# Thermalised luminescence from Gaussian and exponential tails

## Statement

Let $a(E)$ be the absorption spectrum of a quantum well and $L(E)$ its spontaneous emission, in photons per unit time and energy. Carriers share one temperature $T$ and one quasi-Fermi-level splitting $qV$, with $q>0$ the elementary charge. Then

$$L(E)=C\,a(E)\,e^{-(E-qV)/kT}. \qquad (1)$$

The premises are nondegenerate occupations, $a$ independent of $V$, and a photon mode density held constant in $C$. The Boltzmann form is extended over the whole model spectrum.

1. **Gaussian.** If $a$ is a Gaussian with mean $E_0$ and standard deviation $\sigma$, $L$ is a Gaussian of the same $\sigma$, centred at $E_0-\sigma^2/kT$.
2. **Saturation current.** Relative to a sharp line at $E_0$ with equal integrated absorption, the radiative saturation current $J_0$ is larger by $\exp[\sigma^2/2(kT)^2]$. At fixed photocurrent and with radiative loss alone, $V_{oc}$ is lower by $\sigma^2/(2qkT)$.
3. **Exponential tail.** Let $a\propto e^{(E-E_g)/E_U}$ below $E_g$ and be constant above. The emission has a peak at $E_g$ and a finite area if and only if $E_U<kT$.

## Smallest model: two lines

**Symmetric pair.** Two transitions at $E_0\pm\sigma$ absorb equally, so the absorption has mean $E_0$ and standard deviation $\sigma$. With $s=\sigma/kT$, the emission has

$$\text{mean}=E_0-\sigma\tanh s,\qquad \text{standard deviation}=\sigma\,\mathrm{sech}\,s,\qquad \frac{J_0}{J_{0,\text{sharp}}}=\cosh s. \qquad (2)$$

**Tail pair.** One line lies at $E_g$ with absorption weight 1, the other at $E_g-\Delta$ with weight $e^{-\Delta/E_U}$, where $\Delta>0$. Their emission ratio is

$$r=\frac{L(E_g-\Delta)}{L(E_g)}=\exp\!\left[\Delta\left(\frac1{kT}-\frac1{E_U}\right)\right]. \qquad (3)$$

The edge line is the stronger emitter if and only if $E_U<kT$, whatever $\Delta$ is.

## Numbers for a model GaInNAs well

Take $T=$ 300 K, hence $kT=$ 25.9 meV, and assumed values $E_0=$ 1.0 eV and $\sigma=$ 20 meV. The middle row of the table uses the nine-line extension proved below.

| Absorption | Red shift of mean (meV) | Standard deviation of emission (meV) | $J_0/J_{0,\text{sharp}}$ | Drop of $V_{oc}$ (mV) |
|---|---|---|---|---|
| two lines | 13.0 | 15.2 | 1.31 | 7.07 |
| nine lines | 15.1 | 19.3 | 1.34 | 7.64 |
| Gaussian | 15.5 | 20 | 1.35 | 7.74 |

The Gaussian emission peaks at 0.9845 eV.

For the tail pair, assume $\Delta=$ 30 meV. An assumed $E_U=$ 15 meV, below $kT$, gives $r=$ 0.432: the edge dominates. An assumed $E_U=$ 40 meV, above $kT$, gives $r=$ 1.51: the tail line dominates.

## Proof

**Equation (1).** For a transition between states with occupations $f_c$ and $f_v$, net absorption is proportional to $f_v-f_c$ and spontaneous emission to $f_c(1-f_v)$, with the same matrix element. Fermi functions with quasi-Fermi levels separated by $qV$ give

$$\frac{f_c(1-f_v)}{f_v-f_c}=\frac{1}{e^{(E-qV)/kT}-1}.$$

For $f_c\ll1$ and $1-f_v\ll1$ the exponential is large, and the right side becomes $e^{-(E-qV)/kT}$. Multiplication by the photon mode density gives (1).

**Two lines.** Relative to a line at $E_0$, the emission weights are $\tfrac12e^{-s}$ for the upper line and $\tfrac12e^{s}$ for the lower. Their sum is $\cosh s$, and their normalised mean and variance give (2).

**From two lines to the Gaussian.** Let the transition energy be

$$E=E_0+\frac{\sigma}{\sqrt n}\sum_{j=1}^n s_j,\qquad s_j=\pm1,$$

with independent, equally probable signs. This gives $n+1$ absorption lines with the same mean and variance for every $n$. The Boltzmann factor is a product over $j$, so the signs stay independent in emission. Means and variances add:

$$\text{shift}=-\sigma\sqrt n\,\tanh\frac{s}{\sqrt n},\qquad \text{variance}=\sigma^2\,\mathrm{sech}^2\frac{s}{\sqrt n},\qquad \frac{J_0}{J_{0,\text{sharp}}}=\cosh^n\frac{s}{\sqrt n}.$$

As $n\to\infty$, $\tanh u\simeq u$ and $\ln\cosh u\simeq u^2/2$ turn these into $-\sigma^2/kT$, $\sigma^2$ and $e^{s^2/2}$. For $s>0$, $\tanh s<s$; integration from zero gives $\ln\cosh s<s^2/2$. The two-line model therefore has a smaller shift and a smaller rise of $J_0$ than the Gaussian.

The red shifts for two lines, nine lines and the Gaussian nearly coincide when $\sigma$ is well below $kT$, and they separate as $\sigma$ grows, with nine lines staying much closer to the Gaussian than two. They are plotted against the standard deviation $\sigma$ of the absorption at fixed $T=$ 300 K, and the vertical line marks $\sigma=kT$.

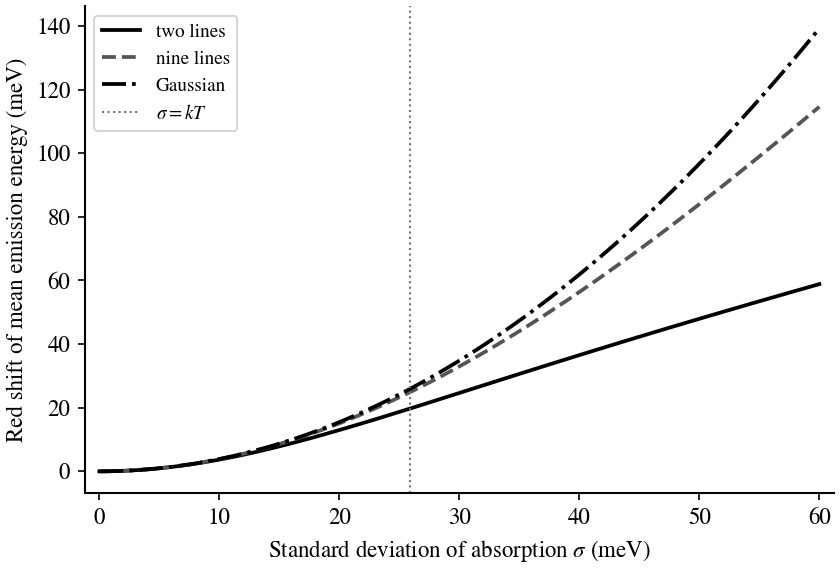

**Gaussian directly.** Completing the square,

$$-\frac{(E-E_0)^2}{2\sigma^2}-\frac{E}{kT}=-\frac{(E-E_0+\sigma^2/kT)^2}{2\sigma^2}-\frac{E_0}{kT}+\frac{\sigma^2}{2(kT)^2}.$$

The first term gives the shift and the unchanged width; the last gives the factor in $J_0$.

**Voltage.** Integrating (1) gives the radiative loss $J_0e^{qV/kT}$. Setting it equal to the photocurrent $J_{ph}$ yields $V_{oc}=(kT/q)\ln(J_{ph}/J_0)$. The drop is thus $(kT/q)\ln(J_0/J_{0,\text{sharp}})$, which is $\sigma^2/(2qkT)$ for the Gaussian.

**Exponential tail.** Below $E_g$, (1) gives $L(E)/L(E_g)=\exp[(E-E_g)(1/E_U-1/kT)]$, which is (3) with $\Delta=E_g-E$. The two-line ratio thus equals that of the continuous tail. Above $E_g$ the emission falls as $e^{-(E-E_g)/kT}$. For $E_U<kT$ it also falls below $E_g$, and

$$\int_{-\infty}^{\infty}\frac{L(E)}{L(E_g)}\,dE=\frac{(kT)^2}{kT-E_U}.$$

At $E_U=kT$ the emission is flat below $E_g$; for $E_U>kT$ it grows without bound towards lower energy. In both cases the area diverges and there is no isolated peak.